\section{The fixed minority charge in the high-frequency capacitance}

The high-frequency capacitance of a metal-insulator-semiconductor capacitor in inversion follows from two premises about the minority carriers: their total charge stays constant during the ac cycle, and they rearrange freely in depth. Here the first premise is dropped. Electrons may be generated and may recombine during the cycle, and the resulting correction is evaluated for p-type silicon with 10¹⁷~cm$^{-3}$ acceptors under 3~nm of SiO$_2$ at 300~K.

\subsection{Charges and conventions}

All charges, capacitances and conductances are per unit area. The surface potential $\psi$ is counted from the neutral bulk and is positive in depletion and inversion. $Q$ is the magnitude of the negative semiconductor charge, and $Q_n$ is the part of it carried by electrons. The electron quasi-Fermi potential $\varphi$ is counted from the hole Fermi potential, with the sign that makes $\varphi>0$ a deficit of electrons. Small signals vary as $e^{i\omega t}$.

Let $V_T=k_BT/q$, and let $v$ be the local potential in units of $V_T$, with surface value $v_s=\psi/V_T$. Further let $\eta=\varphi/V_T$ and $r=(n_i/N_A)^2$. The carriers obey Boltzmann statistics and the acceptors are fully ionised. The holes keep a flat Fermi level, and the electrons have a quasi-Fermi potential that is uniform in depth. The electron density is $n=N_A r\,e^{v-\eta}$. Its bulk value is taken as neutralised by the background for every $\eta$, so that the space charge vanishes at $v=0$. With the depth $x$ and the length
\begin{equation}
L=\sqrt{\frac{\varepsilon_s V_T}{qN_A}},
\end{equation}
Poisson's equation is
\begin{equation}
L^2\frac{d^2v}{dx^2}=1-e^{-v}+r e^{-\eta}\left(e^{v}-1\right).
\end{equation}
Multiplication by $dv/dx$ and integration from the field-free bulk give
\begin{equation}
L\left|\frac{dv}{dx}\right|=\sqrt{2G(v,\eta)},\qquad
G=e^{-v}+v-1+re^{-\eta}\left(e^{v}-1-v\right).
\end{equation}
By Gauss's law the total charge is
\begin{equation}
Q=qN_AL\sqrt{2G(v_s,\eta)} .
\end{equation}
The inversion layer is defined as the region with $v>1$, and its electrons are counted above their bulk density. The change of variable $dx=L\,dv/\sqrt{2G}$ gives
\begin{equation}
Q_n=qN_AL\int_1^{v_s}\frac{re^{-\eta}(e^{v}-1)}{\sqrt{2G(v,\eta)}}\,dv .
\end{equation}

Four derivatives at equilibrium, $\eta=0$, carry the rest of the argument. With $C_0=\varepsilon_s/L=qN_AL/V_T$ and $G_s=G(v_s,0)$ they are
\begin{align}
C_{LF}&=\frac{\partial Q}{\partial\psi}
=C_0\frac{1-e^{-v_s}+r(e^{v_s}-1)}{\sqrt{2G_s}},\\
A&=-\frac{\partial Q}{\partial\varphi}
=C_0\frac{r(e^{v_s}-1-v_s)}{\sqrt{2G_s}},\\
M&=\frac{\partial Q_n}{\partial\psi}
=C_0\frac{r(e^{v_s}-1)}{\sqrt{2G_s}},\\
B&=-\frac{\partial Q_n}{\partial\varphi}
=C_0\int_1^{v_s}\frac{r(e^v-1)\left[2(e^{-v}+v-1)+r(e^v-1-v)\right]}{[2G(v,0)]^{3/2}}\,dv .
\end{align}
The last line contains two effects. A rise of $\varphi$ lowers the electron density at given $v$, and it also lowers the field, which widens the depth interval belonging to each $dv$. The integrand sums both. Since $e^{v}>1+v$ and $e^{-v}>1-v$ for $v>0$, the quantities $A$, $M$ and $B$ are positive.

\subsection{Where the premise enters}

A small change of the two potentials changes the charges by
\begin{equation}
\delta Q=C_{LF}\,\delta\psi-A\,\delta\varphi,\qquad
\delta Q_n=M\,\delta\psi-B\,\delta\varphi .
\end{equation}
These relations contain the free rearrangement in depth, because one value of $\delta\varphi$ applies to the whole layer. They do not yet say how $\delta\varphi$ follows $\delta\psi$. The fixed minority charge supplies the missing relation: $\delta Q_n=0$ requires
\begin{equation}
\delta\varphi=\frac{M}{B}\,\delta\psi ,
\end{equation}
and insertion in $\delta Q$ gives the high-frequency semiconductor capacitance
\begin{equation}
C_{HF}=C_{LF}-\frac{AM}{B}
=\frac{\partial Q}{\partial\psi}
-\frac{\partial Q}{\partial\varphi}\,
\frac{\partial Q_n/\partial\psi}{\partial Q_n/\partial\varphi}.
\end{equation}
The premise thus enters in one place, as the condition that closes two linear equations with three unknowns. The opposite condition, $\delta\varphi=0$, describes electrons in equilibrium with the bulk throughout the cycle and returns $C_{LF}$.

\subsection{Electrons that come and go}

The value $\delta\varphi=(M/B)\delta\psi$ is positive when the surface potential rises. The layer is then short of electrons compared with equilibrium, and net generation sets in. For a small signal the generation current is proportional to the departure from equilibrium. With a conductance $g$ the condition $\delta Q_n=0$ is replaced by
\begin{equation}
\frac{d\,\delta Q_n}{dt}=g\,\delta\varphi .
\end{equation}
This balance assumes that generation and recombination inside the region $v>1$ are the sole source and sink of $Q_n$: no electrons pass through the oxide or enter from the bulk. For the harmonic signal it reads
\begin{equation}
i\omega\left(M\,\delta\psi-B\,\delta\varphi\right)=g\,\delta\varphi,
\qquad
\delta\varphi=\frac{i\omega M}{g+i\omega B}\,\delta\psi .
\end{equation}
Insertion in $\delta Q$ gives a complex semiconductor capacitance,
\begin{equation}
C_s(\omega)=C_{LF}-\frac{i\omega AM}{g+i\omega B}
=C_{HF}+\frac{C_{LF}-C_{HF}}{1+i\omega\tau},
\qquad \tau=\frac{B}{g}.
\end{equation}
The limit $\omega\tau\to\infty$ restores $C_{HF}$, and $\omega\tau\to0$ gives $C_{LF}$. For large $\omega\tau$ the expansion is
\begin{equation}
C_s(\omega)=C_{HF}+(C_{LF}-C_{HF})
\left[-\frac{i}{\omega\tau}+\frac{1}{(\omega\tau)^2}+\dots\right].
\end{equation}
The first correction is imaginary. In the admittance $i\omega C_s$ it appears as a positive conductance $(C_{LF}-C_{HF})/\tau$, independent of frequency. The capacitance itself changes in second order, and it increases, because $C_{LF}-C_{HF}=AM/B$ is positive.

\subsection{The generation conductance}

The value of $g$ requires a generation mechanism. Take Shockley--Read--Hall generation through a level at midgap with equal electron and hole lifetimes $\tau_0$. The net generation rate is
\begin{equation}
U=\frac{n_i^2-np}{\tau_0\,(n+p+2n_i)},\qquad np=n_i^2e^{-\eta}.
\end{equation}
With $u_F=\ln(N_A/n_i)$, the equilibrium densities are $n=n_ie^{v-u_F}$ and $p=n_ie^{u_F-v}$. The numerator vanishes at $\eta=0$, so the first-order change of $U$ comes from the numerator alone:
\begin{equation}
\left.\frac{\partial U}{\partial\eta}\right|_{\eta=0}
=\frac{n_i}{2\tau_0\left[1+\cosh(v-u_F)\right]} .
\end{equation}
This function has its maximum where $v=u_F$, that is, where $n=p$. Integration over the inversion layer as defined above gives
\begin{equation}
g=\frac{qn_iL}{2V_T\tau_0}\int_1^{v_s}
\frac{dv}{\sqrt{2G(v,0)}\,\left[1+\cosh(v-u_F)\right]} .
\end{equation}
Now replace the square root by its value at the maximum and extend the limits to $\pm\infty$. An antiderivative of $1/(1+\cosh y)$ is $\tanh(y/2)$, so the remaining integral equals 2. Hence
\begin{equation}
g=\frac{C_0}{\tau_0}\,\frac{n_i}{N_A}\,\frac{1}{\sqrt{2G(u_F,0)}},
\qquad
\tau=\tau_0\,\frac{N_A}{n_i}\,\frac{B}{C_0}\sqrt{2G(u_F,0)} .
\end{equation}
The response time is therefore the lifetime multiplied by three factors.

\subsection{The correction seen at the gate}

The oxide capacitance $C_{ox}=\varepsilon_{ox}/d$ is in series with $C_s(\omega)$. Assume that interface traps exchange no charge during the cycle and that the gate electrode has no voltage drop. The complex capacitance at the terminals is
\begin{equation}
C(\omega)=\frac{C_{ox}C_s(\omega)}{C_{ox}+C_s(\omega)}
=C_h+\frac{C_l-C_h}{1+i\omega\tau_m},
\end{equation}
with
\begin{equation}
C_{h}=\frac{C_{ox}C_{HF}}{C_{ox}+C_{HF}},\qquad
C_{l}=\frac{C_{ox}C_{LF}}{C_{ox}+C_{LF}},\qquad
\tau_m=\tau\,\frac{C_{ox}+C_{HF}}{C_{ox}+C_{LF}} .
\end{equation}
The form is the same as that of the semiconductor alone, but the time constant is shorter, since $C_{HF}<C_{LF}$.

The shortening can be derived directly. At constant gate voltage, $C_{ox}\delta\psi+\delta Q=0$, which gives $\delta\psi=A\,\delta\varphi/(C_{ox}+C_{LF})$. The electron charge then changes by
\begin{equation}
\delta Q_n=-B\left[1-\frac{AM/B}{C_{ox}+C_{LF}}\right]\delta\varphi
=-B\,\frac{C_{ox}+C_{HF}}{C_{ox}+C_{LF}}\,\delta\varphi .
\end{equation}
As the electron deficit disappears, the surface potential falls with it. Less charge has to be generated than at constant $\psi$, and the relaxation ends sooner.

Write the measured admittance as $i\omega C(\omega)=G_p+i\omega C_p$. To leading order for $\omega\tau_m\gg1$, the relative excess of the capacitance and the loss ratio are
\begin{equation}
\Delta=\frac{C_p-C_h}{C_h}=\frac{\kappa}{(\omega\tau_m)^2},\qquad
D=\frac{G_p}{\omega C_h}=\frac{\kappa}{\omega\tau_m},\qquad
\kappa=\frac{C_l}{C_h}-1 .
\end{equation}
Elimination of the frequency connects the two,
\begin{equation}
\Delta=\frac{D^2}{\kappa},
\end{equation}
so a loss ratio that stems from generation fixes the capacitance error without knowledge of the lifetime. The limiting conductance follows from the definitions of $C_l$, $C_h$ and $\tau_m$:
\begin{equation}
G_p=\frac{C_l-C_h}{\tau_m}
=g\,\frac{AM}{B^2}\left(\frac{C_{ox}}{C_{ox}+C_{HF}}\right)^2 .
\end{equation}
It is the generation conductance times the factor $AM/B^2$ and the square of a capacitive voltage divider.

\subsection{Size in the silicon capacitor}

The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute). Three parameters of the model are assumed: a relative permittivity of 3.9 for the oxide, an intrinsic density $n_i$ of 10¹⁰~cm$^{-3}$, and a lifetime $\tau_0$ of 10⁻⁶~s. The surface potential is set to 0.95~V. This exceeds $2u_FV_T$, which is 0.833~V, so the electron density at the surface exceeds the acceptor density.

The length $L$ is 12.9~nm, and the capacitances are as follows.

\begin{center}
\begin{tabular}{lc}
Quantity & Value (F\,m$^{-2}$)\\ \hline
$C_{ox}$ & 0.0115\\
$C_{LF}$ & 0.0463\\
$C_{HF}$ & 9.67 × 10⁻⁴\\
$C_l$ & 0.00922\\
$C_h$ & 8.92 × 10⁻⁴
\end{tabular}
\end{center}

The ratio $C_l/C_h$ is 10.3, hence $\kappa$ is 9.33. The closed formula gives a generation conductance $g$ of 1.46 × 10⁻⁴~S\,m$^{-2}$. The integral from which it was obtained is larger by 0.57\,\%. The semiconductor alone would respond with $\tau$ equal to 318~s; in series with the oxide the time constant $\tau_m$ is 68.5~s. The corrections at three measuring frequencies are then:

\begin{center}
\begin{tabular}{ccc}
Frequency (Hz) & Loss ratio $D$ & Capacitance excess $\Delta$\\ \hline
1 & 0.0217 & 5.03 × 10⁻⁵\\
1000 & 2.17 × 10⁻⁵ & 5.03 × 10⁻¹¹\\
10⁶ & 2.17 × 10⁻⁸ & 5.03 × 10⁻¹⁷
\end{tabular}
\end{center}

At each of these frequencies the capacitance error of the fixed-charge premise is below one part in a thousand in this model. The loss ratio is the larger of the two corrections, by the factor $\omega\tau_m$. The limiting conductance $G_p$ is 1.22 × 10⁻⁴~S\,m$^{-2}$.

The frequency at which the excess reaches 1\,\% follows from the full real part, $\Delta=\kappa/[1+(\omega\tau_m)^2]$:
\begin{equation}
f_{1\%}=\frac{\sqrt{100\,\kappa-1}}{2\pi\tau_m} .
\end{equation}
It is 0.0709~Hz. Since $\tau_m$ is proportional to $\tau_0$, the corrections depend on frequency and lifetime through the product $f\tau_0$. A lifetime shorter by a factor of 1000 raises $f_{1\%}$ by the same factor, to 70.9~Hz, and multiplies the leading-order excess at a given frequency by the square of that factor.

The capacitance excess $\Delta$ and the loss ratio $D$, both from the full $C(\omega)$, are plotted against frequency for 10¹⁷~cm$^{-3}$ acceptors, 3~nm of oxide, a temperature of 300~K, a surface potential of 0.95~V and a lifetime of 10⁻⁶~s. The curves cross at $\omega\tau_m=1$, that is at 0.00232~Hz, where $D$ has its maximum. Above this frequency $\Delta$ falls more steeply than $D$, and it passes the 1\,\% line at 0.0709~Hz, where the loss ratio is still 0.305.

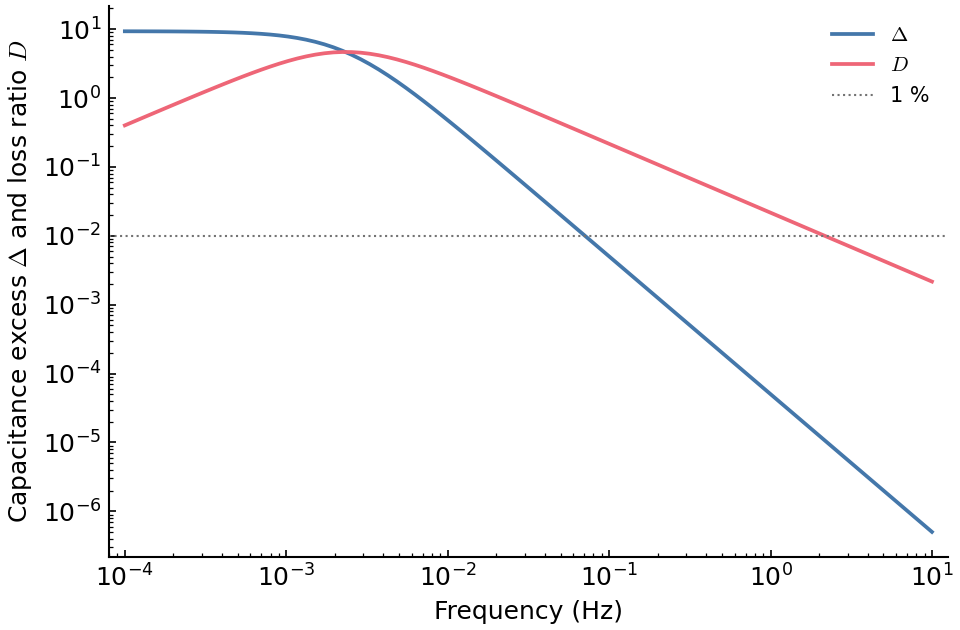

The relation $\Delta=D^2/\kappa$ turns this into a test that needs no lifetime. Suppose that a measurement at this surface potential yields a loss ratio of 0.03, due entirely to generation. The capacitance then exceeds $C_h$ by the fraction 9.64 × 10⁻⁵. To leading order for $\omega\tau_m\gg1$, dividing the measured capacitance by $1+D^2/\kappa$ gives the fixed-charge value $C_h$, with $\kappa$ computed from the equilibrium derivatives and the oxide capacitance.